\section{Yield with single-error correction and spare words}

In a memory macro with a single-error-correcting code and spare words, the code absorbs one faulty bit per word and the spares replace a limited number of words that hold more. The yield is therefore set by the distribution of the number of words that the code cannot handle. We derive it twice, by counting words and by counting pairs of faulty bits, from four premises.

\begin{enumerate}
\item The macro has $W$ addressable words and $R$ spare words, $N=W+R$ in all. Each word has $n\ge 3$ bits, check bits included.
\item Each bit, in the spares as well, is permanently faulty with probability $p$, independently of all other bits.
\item A word with at most one faulty bit is \emph{usable}. A word with two or more is \emph{bad}, whatever data it stores.
\item The test finds every bad word, any usable spare can replace any bad word, and the decoder and repair logic are free of faults.
\end{enumerate}

Let $K$ be the number of bad words among all $N$. The macro can supply $W$ usable words when $N-K\ge W$, so its yield is $P(K\le R)$. This criterion takes bad spares into account. Define
\begin{equation}
c=\binom{n}{2}=\frac{n(n-1)}{2},\qquad u=Wcp^2=\frac{Wn(n-1)p^2}{2}.
\label{eq:u}
\end{equation}
By the \emph{rare-fault limit} we mean $p\to0$ and $W\to\infty$ with $n$, $R$ and $u$ fixed. The result to be derived is that in this limit $K$ becomes a Poisson variable of mean $u$, and the yield tends to
\begin{equation}
Y_R(u)=\sum_{j=0}^{R}e^{-u}\,\frac{u^j}{j!}.
\label{eq:Y}
\end{equation}

\section{First derivation: counting bad words}

\subsection{One word}

A word has no fault with probability $(1-p)^n$ and one fault with probability $np(1-p)^{n-1}$. It is therefore bad with probability
\begin{equation}
q=1-(1-p)^n-np(1-p)^{n-1}.
\label{eq:q}
\end{equation}
On differentiation two terms cancel, leaving $dq/dp=n(n-1)p(1-p)^{n-2}$. Since $q=0$ at $p=0$,
\begin{equation}
q=n(n-1)\int_0^p s\,(1-s)^{n-2}\,ds.
\end{equation}
Bernoulli's inequality gives $1-(n-2)s\le(1-s)^{n-2}\le1$ for $0\le s\le1$. Integrating both bounds yields
\begin{equation}
cp^2\left[1-\frac{2}{3}(n-2)p\right]\le q\le cp^2.
\label{eq:qbounds}
\end{equation}
The code has removed the term linear in $p$, and $cp^2$ overestimates $q$ by at most the fraction $\frac23(n-2)p$ of itself.

\subsection{All words}

Different words share no bits, so they are bad independently and $K$ is binomial. The yield of the finite macro is
\begin{equation}
Y_{\mathrm{bin}}=\sum_{j=0}^{R}\binom{N}{j}q^j(1-q)^{N-j}.
\label{eq:bin}
\end{equation}
The mean of $K$ is $\lambda=Nq$. Write $\lambda-u=(Wq-u)+Rq$. By Eq.~\eqref{eq:qbounds} the first part lies between $-\frac23(n-2)pu$ and zero, and the second between zero and $Ru/W$. Hence
\begin{equation}
|\lambda-u|\le\frac23(n-2)pu+\frac{Ru}{W},
\label{eq:mean}
\end{equation}
and $\lambda\to u$ in the rare-fault limit. Each term of Eq.~\eqref{eq:bin} can be arranged as
\begin{equation}
P(K=j)=\frac{\lambda^j}{j!}\,(1-q)^{N-j}\prod_{i=0}^{j-1}\left(1-\frac{i}{N}\right).
\end{equation}
At fixed $j$ the product tends to one. The logarithm of the middle factor is $(N-j)[-q+O(q^2)]$, which tends to $-u$. Thus $P(K=j)\to e^{-u}u^j/j!$, and adding the terms $j=0,\dots,R$ gives Eq.~\eqref{eq:Y}.

\subsection{Error bound for a finite macro}

Give each word an indicator that is 1 if the word is bad and 0 otherwise, and compare it with a Poisson variable of mean $q$. Because $1-q\le e^{-q}$, the single value at which the indicator has the larger probability is 1, and the excess there is $q(1-e^{-q})\le q^2$. By the coupling lemma, the two variables can be drawn together so that they differ with a probability equal to this excess.

Do so independently for all $N$ words. The Poisson variables add up to a Poisson variable of mean $\lambda$, which differs from $K$ with probability at most $Nq^2$. Therefore
\begin{equation}
|Y_{\mathrm{bin}}-Y_R(\lambda)|\le Nq^2.
\label{eq:coupling}
\end{equation}
To pass from $\lambda$ to $u$, differentiate Eq.~\eqref{eq:Y}. The sum telescopes to
\begin{equation}
\frac{dY_R}{du}=-e^{-u}\,\frac{u^R}{R!}.
\label{eq:slope}
\end{equation}
The magnitude of this slope is a Poisson probability and cannot exceed one, so $|Y_R(\lambda)-Y_R(u)|\le|\lambda-u|$. With Eqs.~\eqref{eq:mean} and \eqref{eq:coupling},
\begin{equation}
|Y_{\mathrm{bin}}-Y_R(u)|\le Nq^2+\frac23(n-2)pu+\frac{Ru}{W}.
\label{eq:bound}
\end{equation}

\section{Second derivation: counting pairs of faults}

This route uses neither $q$ nor the binomial law of $K$. It computes the moments of a count of coincidences and recovers the probabilities by inclusion and exclusion.

\subsection{Pairs in place of words}

Call two bit positions in the same word a \emph{pair}, and call the pair \emph{hit} if both bits are faulty. There are $Nc$ pairs, each hit with probability $p^2$. The number $X$ of hit pairs has the mean
\begin{equation}
u_N=Ncp^2=u\left(1+\frac{R}{W}\right),
\end{equation}
which tends to $u$. A word with $f$ faults contributes $\binom f2$ to $X$: nothing if it is usable, and one if it has two faults. For $X$ to differ from $K$, some word must contain three faulty bits. The union bound over all triples of positions within a word gives
\begin{equation}
P(X\ne K)\le N\binom n3p^3=\frac13(n-2)p\,u_N.
\label{eq:triples}
\end{equation}
This vanishes in the rare-fault limit, so it suffices to find the limiting distribution of $X$.

\subsection{Binomial moments}

The number of ways to select $k$ distinct hit pairs is $\binom Xk$. Its expectation is the binomial moment
\begin{equation}
S_k=E\left[\binom Xk\right]=\sum_{A}p^{\,\ell(A)},
\end{equation}
where $A$ runs over all sets of $k$ distinct pairs and $\ell(A)$ is the number of bits that the set covers. In particular $S_0=1$. Split the sum into two parts, $S_k=D_k+T_k$.

The part $D_k$ holds the sets whose pairs lie in $k$ different words. There are $\binom Nk c^k$ of them, and each covers $2k$ bits:
\begin{equation}
D_k=\binom Nk c^kp^{2k}=\frac{u_N^k}{k!}\prod_{i=0}^{k-1}\left(1-\frac iN\right)\longrightarrow\frac{u^k}{k!}.
\end{equation}

The part $T_k$ holds the sets that occupy $m<k$ words. Each occupied word has at least two covered bits. At least one holds two distinct pairs and so has three or more covered bits, which makes $\ell\ge2m+1$. The words can be chosen in at most $N^m/m!$ ways, and the pairs within them in at most $\binom{mc}{k}$ ways. Hence
\begin{equation}
0\le T_k\le p\sum_{m=1}^{k-1}\binom{mc}{k}\frac{(Np^2)^m}{m!}.
\end{equation}
Since $Np^2=u_N/c$ stays bounded, the prefactor $p$ drives $T_k$ to zero. For every fixed $k$,
\begin{equation}
S_k\longrightarrow\frac{u^k}{k!}.
\label{eq:moments}
\end{equation}

\subsection{From moments to probabilities}

Fix $j$ and form the alternating sum
\begin{equation}
B_L(X)=\sum_{i=0}^{L}(-1)^i\binom{j+i}{j}\binom{X}{j+i}.
\end{equation}
It equals 0 for $X<j$ and 1 for $X=j$. For $X>j$, use $\binom{j+i}{j}\binom{X}{j+i}=\binom Xj\binom{X-j}{i}$. Pascal's rule then makes the sum telescope:
\begin{equation}
B_L(X)=(-1)^L\binom Xj\binom{X-j-1}{L},\qquad X>j.
\end{equation}
Thus $B_L$ is an upper bound on the indicator of the event $X=j$ for even $L$ and a lower bound for odd $L$. Its expectation bounds $P(X=j)$ in the same way. At fixed $L$ the sum has finitely many terms, so Eq.~\eqref{eq:moments} gives
\begin{equation}
E[B_L]=\sum_{i=0}^{L}(-1)^i\binom{j+i}{j}S_{j+i}\longrightarrow\frac{u^j}{j!}\sum_{i=0}^{L}\frac{(-u)^i}{i!}.
\end{equation}
Now let $L$ grow. The upper and lower bounds both converge to $e^{-u}u^j/j!$, which is therefore the limit of $P(X=j)$. By Eq.~\eqref{eq:triples} it is also the limit of $P(K=j)$. Summing over $j\le R$ gives Eq.~\eqref{eq:Y} again.

\section{An STT-MRAM macro}

Consider a model spin-transfer-torque magnetic memory (STT-MRAM) macro with $n=39$ and $p=1 \times 10^{-6}$, and an assumed size of $W=2^{25}=33554432$ words. Its addressable words contain on average $Wnp=1309$ faulty bits. Each word has $c=741$ pairs and is bad with probability $q=7.41 \times 10^{-10}$, and Eq.~\eqref{eq:u} gives $u=0.02486$. With the code and no spares the yield is $e^{-u}=97.54$ percent. The table compares the yield loss from Eq.~\eqref{eq:Y} with that from Eq.~\eqref{eq:bin}.

\begin{center}
\begin{tabular}{ccc}
\hline
Spares $R$ & $1-Y_R(u)$ & $1-Y_{\mathrm{bin}}$\\
\hline
0 & $0.024557$ & $0.024557$\\
1 & $3.0403 \times 10^{-4}$ & $3.0401 \times 10^{-4}$\\
2 & $2.5145 \times 10^{-6}$ & $2.5144 \times 10^{-6}$\\
3 & $1.5611 \times 10^{-8}$ & $1.5609 \times 10^{-8}$\\
\hline
\end{tabular}
\end{center}

For a loss budget of $1 \times 10^{-5}$, two spares are the smallest sufficient number. At $R=2$ the error bound \eqref{eq:bound} is $6.15 \times 10^{-7}$. The Poisson loss plus this bound is still within the budget, so the choice can be justified without evaluating the binomial sum.

How far can the bit fault probability rise before a given number of spares no longer meets the budget? The plot shows the loss $1-Y_R(u)$ against $p$ for zero to three spares, with $n=39$ and $W=2^{25}$ held fixed. Each added spare lowers the curve and steepens it, and the curve for two spares crosses the budget only a little above the model value $p=1 \times 10^{-6}$.

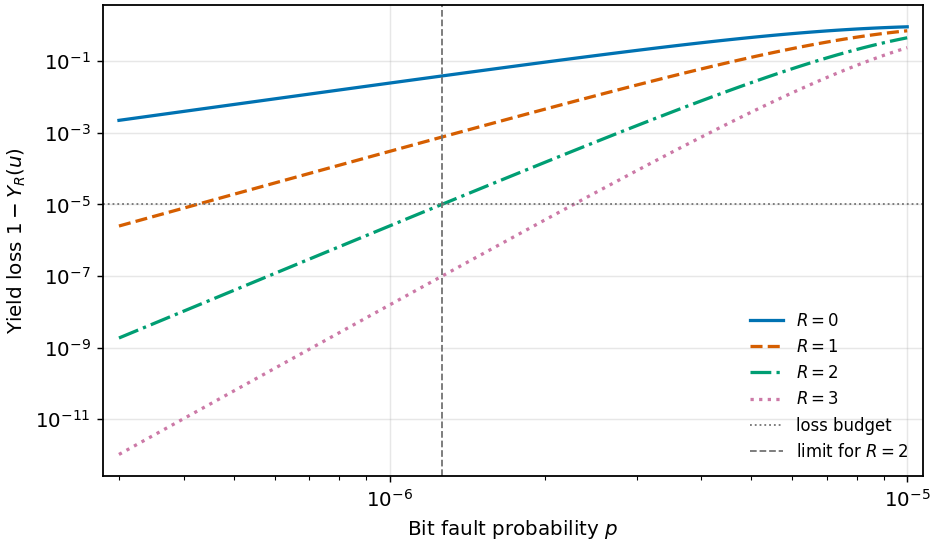

The sensitivity to $p$ follows by integrating Eq.~\eqref{eq:slope} from $Y_R(0)=1$:
\begin{equation}
1-Y_R(u)=\int_0^u e^{-x}\,\frac{x^R}{R!}\,dx.
\end{equation}
The exponential lies between $e^{-u}$ and one, so the loss lies between $e^{-u}u^{R+1}/(R+1)!$ and $u^{R+1}/(R+1)!$. For $u\ll1$ it therefore scales as $p^{2R+2}$. With two spares, doubling $p$ multiplies the loss of this macro by $60.5$, against $2^6$ from the power law alone. The budget is used up at $p=1.26 \times 10^{-6}$.

\section{What each route assumes}

\subsection{Word counting: independent, equally reliable words}

The first route needs the words to be bad independently and with a common probability. Independence of the bits inside a word enters at one place, the calculation of $q$ in Eq.~\eqref{eq:q}. Equations~\eqref{eq:bin} and \eqref{eq:coupling} hold for any value of $q$ and any macro size. They therefore survive correlation within a word, provided that the mean is computed from the new probability of a bad word.

For example, let each word independently suffer, with an assumed probability $r=1 \times 10^{-9}$, an additional defect that disables two of its bits chosen at random. Then
\begin{equation}
q'=r+(1-r)q,\qquad \lambda'=Nq'.
\end{equation}
The fault probability of a bit rises by at most $2r/n$, a fraction $5.1 \times 10^{-5}$ of $p$. Yet with two spares the mean becomes $\lambda'=0.0584$ and the loss $1-Y_2(\lambda')=3.18 \times 10^{-5}$, above the budget. The Poisson form persists, but its mean is no longer given by Eq.~\eqref{eq:u}.

\subsection{Pair counting: joint probabilities of small sets of bits}

The second route uses premise 2 to assign the probability $p^\ell$ to $\ell$ specified bits being faulty together. The moment $S_k$ involves at most $2k$ bits at a time, and the inversion uses no independence at all. Any fault model in which Eq.~\eqref{eq:moments} holds for every $k$ and $P(X\ne K)\to0$ thus leads to Eq.~\eqref{eq:Y}, whether or not its words are independent. As carried out here, the route establishes the limit, while the bound \eqref{eq:bound} for finite size belongs to the first route.

The condition on the higher moments cannot be replaced by one on the mean. Suppose that half of the macros have bit fault probability $p(1+\delta)$ and half have $p(1-\delta)$, with $0<\delta<1$ and independent bits within each macro. The average is still $p$. With $u_\pm=u(1\pm\delta)^2$, the moments tend to $(u_+^k+u_-^k)/(2\,k!)$, so that
\begin{equation}
S_1\longrightarrow u(1+\delta^2),\qquad 2S_2-S_1^2\longrightarrow4\delta^2u^2.
\end{equation}
For a Poisson variable of any mean, $2S_2-S_1^2$ is zero, so the pooled population is not Poisson. Both routes still apply to each half, and the limiting yield is $[Y_2(u_+)+Y_2(u_-)]/2$ for two spares. For an assumed $\delta=0.5$ the loss is $1.40 \times 10^{-5}$, above the budget. A single Poisson distribution with the correct mean $u(1+\delta^2)$ would give $4.89 \times 10^{-6}$ and wrongly pass the design.

\subsection{Both routes: one shared pool of spares}

Both derivations turn the distribution of $K$ into a yield through the criterion $K\le R$, which rests on premise 4. If the macro is divided into two equal banks with one spare each, the criterion applies to each bank separately. The banks are independent, so the limiting yield is $[Y_1(u/2)]^2$. The loss of the model macro is then $1.53 \times 10^{-4}$, compared with $2.51 \times 10^{-6}$ when the same two spares serve all words.